\section*{Firsov inversion at fixed energy}

\subsection*{Statement}

Let two atoms collide classically and elastically through a repulsive central potential $V(r)$. The energy of their relative motion is $E_c$, and $\Theta(p)$ is the deflection angle in the centre-of-mass frame at impact parameter $p$. For $w>0$ define
\begin{equation}
I(w)=\int_w^\infty \frac{\Theta(p)\,dp}{\sqrt{p^2-w^2}} .
\label{eq:I}
\end{equation}
Then the potential is given in parametric form, with $w$ as parameter, by
\begin{equation}
r(w)=w\,e^{I(w)/\pi},\qquad
V\bigl(r(w)\bigr)=E_c\left[1-e^{-2I(w)/\pi}\right].
\label{eq:firsov}
\end{equation}
The length $r(w)$ is the distance of closest approach in the collision whose impact parameter is $p=w$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The motion is classical and non-relativistic, and the forces are central. No energy goes into electronic excitation.
\item $V$ is continuously differentiable for $r>0$, with $V\ge 0$, $V'(r)\le 0$ and $V(r)\to 0$ as $r\to\infty$. It does not depend on the energy.
\item $\Theta(p)$ is known for every $p>0$ at one fixed $E_c>0$. Repulsive deflection counts as positive, and angles are in radians.
\end{enumerate}
For a projectile of mass $M_1$ and laboratory energy $E_0$ that meets a target of mass $M_2$ at rest, the reduced mass is $\mu=M_1M_2/(M_1+M_2)$ and the initial relative speed is $v=\sqrt{2E_0/M_1}$. Hence
\begin{equation}
E_c=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E_0 ,
\label{eq:Ec}
\end{equation}
which is $E_0/2$ for equal masses.

\subsection*{Proof}

\textbf{Step 1: a new radial variable.} Let $r_m$ be the lower limit of the radii at which $V(r)<E_c$. For $r>r_m$ define
\begin{equation}
w(r)=r\sqrt{1-\frac{V(r)}{E_c}} .
\label{eq:w}
\end{equation}
Its square has the derivative
\begin{equation}
\frac{d(w^2)}{dr}=2r\left(1-\frac{V}{E_c}\right)-\frac{r^2V'}{E_c}>0 ,
\end{equation}
because the first term is positive and $V'\le0$. If $r_m>0$, continuity gives $V(r_m)=E_c$, so $w\to0$ as $r\to r_m$. If $r_m=0$, then $w\le r$ gives the same limit. As $r\to\infty$, $V\to0$ and $w\to\infty$. Thus $w$ runs once through all positive values, and the inverse function $r(w)$ exists and is continuously differentiable.

\textbf{Step 2: the deflection integral.} The angular momentum is $\mu v p$, so the polar angle $\varphi$ obeys $\dot\varphi=vp/r^2$ when it is counted in the sense of the motion. Energy conservation reads
\begin{equation}
\tfrac12\mu\dot r^2=E_c\left(1-\frac{V}{E_c}-\frac{p^2}{r^2}\right)
=E_c\,\frac{w^2-p^2}{r^2},
\end{equation}
and with $E_c=\mu v^2/2$ it gives $|\dot r|=v\sqrt{w^2-p^2}/r$. The incoming atom therefore turns at the one radius $r_0$ where $w(r_0)=p$. This proves the interpretation of $r(w)$ in the statement.

Dividing the two rates gives $|d\varphi/dr|=p/(r\sqrt{w^2-p^2})$. The incoming and outgoing branches sweep equal angles. A straight path sweeps $\pi$, and repulsion reduces the swept angle by $\Theta$, so
\begin{equation}
\Theta(p)=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r\sqrt{w(r)^2-p^2}}
=\pi-2p\int_p^\infty\frac{d\ln r}{dw}\,\frac{dw}{\sqrt{w^2-p^2}} .
\label{eq:theta}
\end{equation}

\textbf{Step 3: removal of the straight path.} The substitution $w=p\cosh u$ shows that
\begin{equation}
2p\int_p^\infty\frac{dw}{w\sqrt{w^2-p^2}}
=2\int_0^\infty\frac{du}{\cosh u}=\pi .
\label{eq:free}
\end{equation}
Define
\begin{equation}
g(w)=\ln\frac{r(w)}{w}=-\frac12\ln\left(1-\frac{V(r(w))}{E_c}\right).
\label{eq:g}
\end{equation}
Then $d\ln r/dw=1/w+g'(w)$. Inserting this in \eqref{eq:theta} and using \eqref{eq:free} leaves
\begin{equation}
\Theta(p)=-2p\int_p^\infty\frac{g'(s)\,ds}{\sqrt{s^2-p^2}} .
\label{eq:abel}
\end{equation}
The integral converges at its lower end because $g'$ is continuous and the singularity is an inverse square root. It converges at infinity because $g$ has the finite limit $0$ there. Since $V$ does not increase with $r$, and $r$ increases with $w$, $g'\le0$ and $\Theta\ge0$.

\textbf{Step 4: inversion.} Insert \eqref{eq:abel} in \eqref{eq:I}. The integrand $-g'(s)$ times positive factors is non-negative, so Tonelli's theorem permits the exchange of the integrations over the region $w<p<s$:
\begin{equation}
I(w)=-2\int_w^\infty ds\,g'(s)
\int_w^s\frac{p\,dp}{\sqrt{(p^2-w^2)(s^2-p^2)}} .
\label{eq:exchange}
\end{equation}
In the inner integral put $p^2=w^2\cos^2\phi+s^2\sin^2\phi$ with $0\le\phi\le\pi/2$. Then
\begin{align}
p\,dp&=(s^2-w^2)\sin\phi\cos\phi\,d\phi,\\
(p^2-w^2)(s^2-p^2)&=(s^2-w^2)^2\sin^2\phi\cos^2\phi .
\end{align}
The integrand becomes $d\phi$, and the inner integral equals $\pi/2$ whatever $w$ and $s$ are. Therefore
\begin{equation}
I(w)=-\pi\int_w^\infty g'(s)\,ds=\pi\,g(w),
\label{eq:Ig}
\end{equation}
where $g(\infty)=0$ was used. The definition \eqref{eq:g} now yields $r=we^{I/\pi}$ and $1-V/E_c=w^2/r^2=e^{-2I/\pi}$. These are the two parts of \eqref{eq:firsov}. $\square$

\subsection*{Consequences}

\textbf{Accessible part of the potential.} Since $I$ is finite, \eqref{eq:firsov} gives $V<E_c$. Data at one energy determine the potential at radii $r>r_m$. If deflections are known for $p\ge p_m$, they determine $V$ for $r\ge r(p_m)$, because \eqref{eq:I} at $w$ uses the deflections with $p\ge w$.

\textbf{Upper bound.} For $I>0$ the inequality $1-e^{-x}<x$ at $x=2I/\pi$ gives
\begin{equation}
V(r(w))<\frac{2E_c}{\pi}I(w).
\label{eq:bound}
\end{equation}

\textbf{Sensitivity.} Let the data change so that $I(w)$ changes by $\delta I$ at fixed $w$. To first order, \eqref{eq:firsov} gives $\delta r=r\,\delta I/\pi$ and $\delta V=2(E_c-V)\,\delta I/\pi$ along the parametric curve. The change at fixed radius is $\delta V-V'\delta r$, or
\begin{equation}
\delta V\big|_r=\frac{\delta I}{\pi}\left[2(E_c-V)-rV'(r)\right].
\label{eq:sens}
\end{equation}

\subsection*{Closed-form check: Coulomb repulsion}

Let $\Theta(p)=2\arctan(d/2p)$ with a length $d>0$. With $p=w\cosh u$ and $q=d/2w$,
\begin{equation}
I=2\int_0^\infty\arctan\frac{q}{\cosh u}\,du,\qquad
\frac{dI}{dq}=2\int_0^\infty\frac{\cosh u\,du}{1+q^2+\sinh^2u}
=\frac{\pi}{\sqrt{1+q^2}} .
\end{equation}
Differentiation under the integral is allowed because the differentiated integrand is bounded by the integrable function $2/\cosh u$. Since $I=0$ at $q=0$, $I=\pi\,\mathrm{arsinh}\,q$. Equation \eqref{eq:firsov} then gives
\begin{equation}
r=\frac d2+\sqrt{w^2+\frac{d^2}{4}},\qquad
V=E_c\left(1-\frac{w^2}{r^2}\right)=\frac{E_c d}{r},
\end{equation}
where the last step follows from $r^2-w^2=dr$. The inversion returns the Coulomb potential, with $d$ as the distance of closest approach in a head-on collision.

\subsection*{Numerical illustration: Si on Si}

\textbf{Model.} A silicon atom with $E_0=$ 1000 eV strikes a silicon atom at rest. Both have the same mass, so \eqref{eq:Ec} gives $E_c=$ 500 eV. The deflections are simulated with the model potential
\begin{equation}
V_{\mathrm{mod}}(r)=\frac{Z^2e^2}{4\pi\varepsilon_0 r}\,e^{-r/a},
\label{eq:model}
\end{equation}
where $e$ is the elementary charge, $Z=$ 14 and the screening length is assumed to be $a=$ 0.2 \AA. This potential is positive, decreasing and vanishes at infinity, as the premises require. The results below belong to this model.

\textbf{Simulated deflections.} For each $p$, the turning radius $r_0$ solves $w(r_0)=p$. Put $\beta=p/r_0$, $\xi=r_0/a$ and $v_0=V_{\mathrm{mod}}(r_0)/E_c$, so that $v_0+\beta^2=1$. With $r=r_0/(1-t^2)$, the deflection integral \eqref{eq:theta} becomes
\begin{equation}
\Theta=\pi-4\beta\int_0^1
\frac{dt}{\sqrt{\beta^2(2-t^2)+v_0\,t^{-2}\left[1-(1-t^2)\,e^{-\xi t^2/(1-t^2)}\right]}} .
\label{eq:sim}
\end{equation}
Indeed $dr/r^2=2t\,dt/r_0$, and the radicand $1-V_{\mathrm{mod}}/E_c-p^2/r^2$ equals $t^2$ times the radicand in \eqref{eq:sim}.

\textbf{Choice of impact parameters.} The potential is sought at $w=$ 0.4 \AA. The substitution $p=w\cosh u$ turns \eqref{eq:I} into
\begin{equation}
I(w)=\int_0^\infty\Theta(w\cosh u)\,du
\approx\delta\left[\frac{\Theta_0}{2}+\sum_{k=1}^{5}\Theta_k\right],
\qquad \Theta_k=\Theta\bigl(w\cosh k\delta\bigr),
\label{eq:trap}
\end{equation}
which is the trapezoidal rule, cut off after $k=5$, with step $\delta=$ 0.5. Six simulated collisions supply the data.

In the laboratory frame the deflection is $\theta=\Theta/2$. The centre of mass moves with velocity $v\mathbf n/2$ along the initial direction $\mathbf n$, and the scattered projectile has velocity $v\mathbf n'/2$ relative to it. The sum of these two vectors of equal length bisects the angle $\Theta$ between them.

\begin{center}
\begin{tabular}{ccccc}
$k$ & $p_k$ (\AA) & $r_0$ (\AA) & $\Theta_k$ (rad) & $\theta_k$ (degrees)\\ \hline
0 & 0.400 & 0.582 & 1.21 & 34.8\\
1 & 0.451 & 0.607 & 1.03 & 29.6\\
2 & 0.617 & 0.706 & 0.573 & 16.4\\
3 & 0.941 & 0.964 & 0.136 & 3.89\\
4 & 1.50 & 1.51 & 0.00722 & 0.207\\
5 & 2.45 & 2.45 & 4.90 × 10⁻⁵ & 0.00141
\end{tabular}
\end{center}

\textbf{Inversion.} The sum in \eqref{eq:trap} is $I=$ 1.179. Equation \eqref{eq:firsov} then gives the radius $r=$ 0.5821 \AA{} and the potential $V=$ 263.9 eV. The inversion step has used the angles, $w$ and $E_c$, but not the form of \eqref{eq:model}.

\textbf{Comparison.} At the recovered radius the model potential \eqref{eq:model} is 263.9 eV. The recovered value agrees with it to within a relative difference of 0.001. The recovered radius agrees to the same tolerance with the turning radius in the row $k=0$, where $p=w$. The upper bound \eqref{eq:bound} is 375.2 eV at this point.

The potential from \eqref{eq:firsov} stays close to the upper bound \eqref{eq:bound} only at small $I$; at larger $I$ it falls below the bound and levels off towards $E_c$. Both are plotted against $I$ at fixed $E_c=$ 500 eV, and the marked point is the value recovered from the simulated deflections at $w=$ 0.4 \AA.

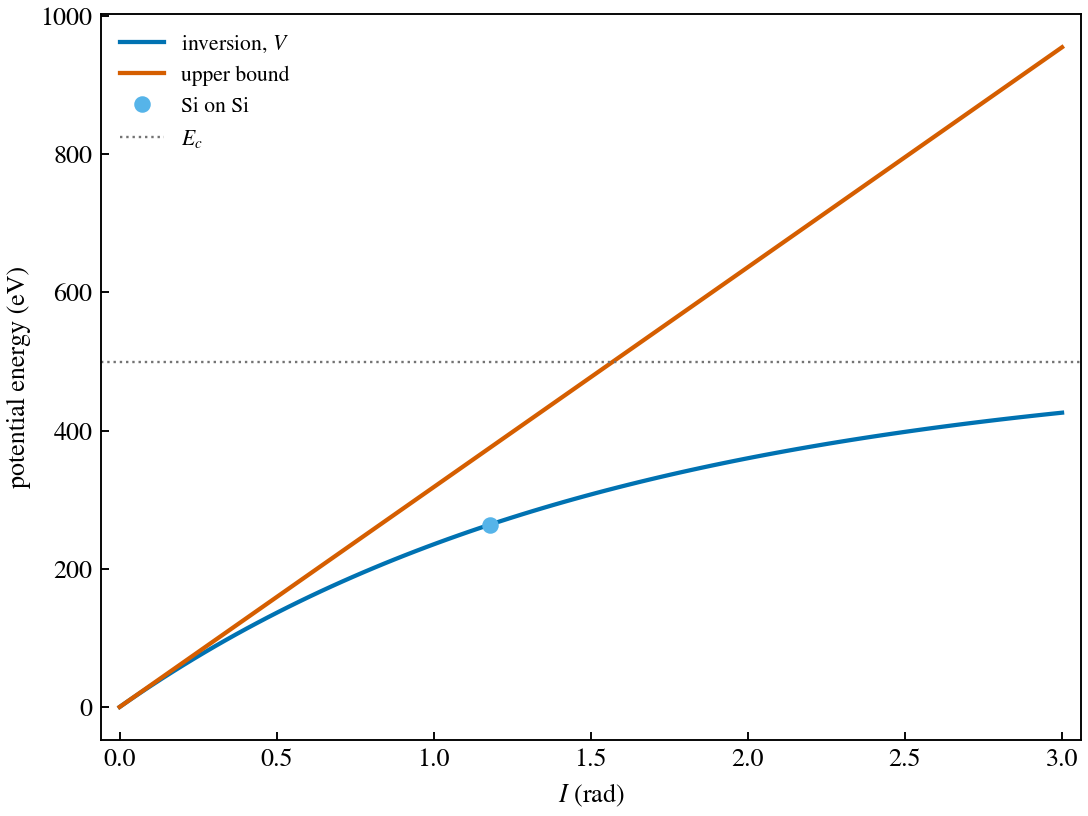

\textbf{Effect of an angular scale error.} If every simulated angle is too large by the fraction 0.01, then $\delta I$ is that fraction of $I$. For the model, $rV'=-V(1+r/a)$, and \eqref{eq:sens} gives a first-order error of 5.64 eV in the potential at fixed radius.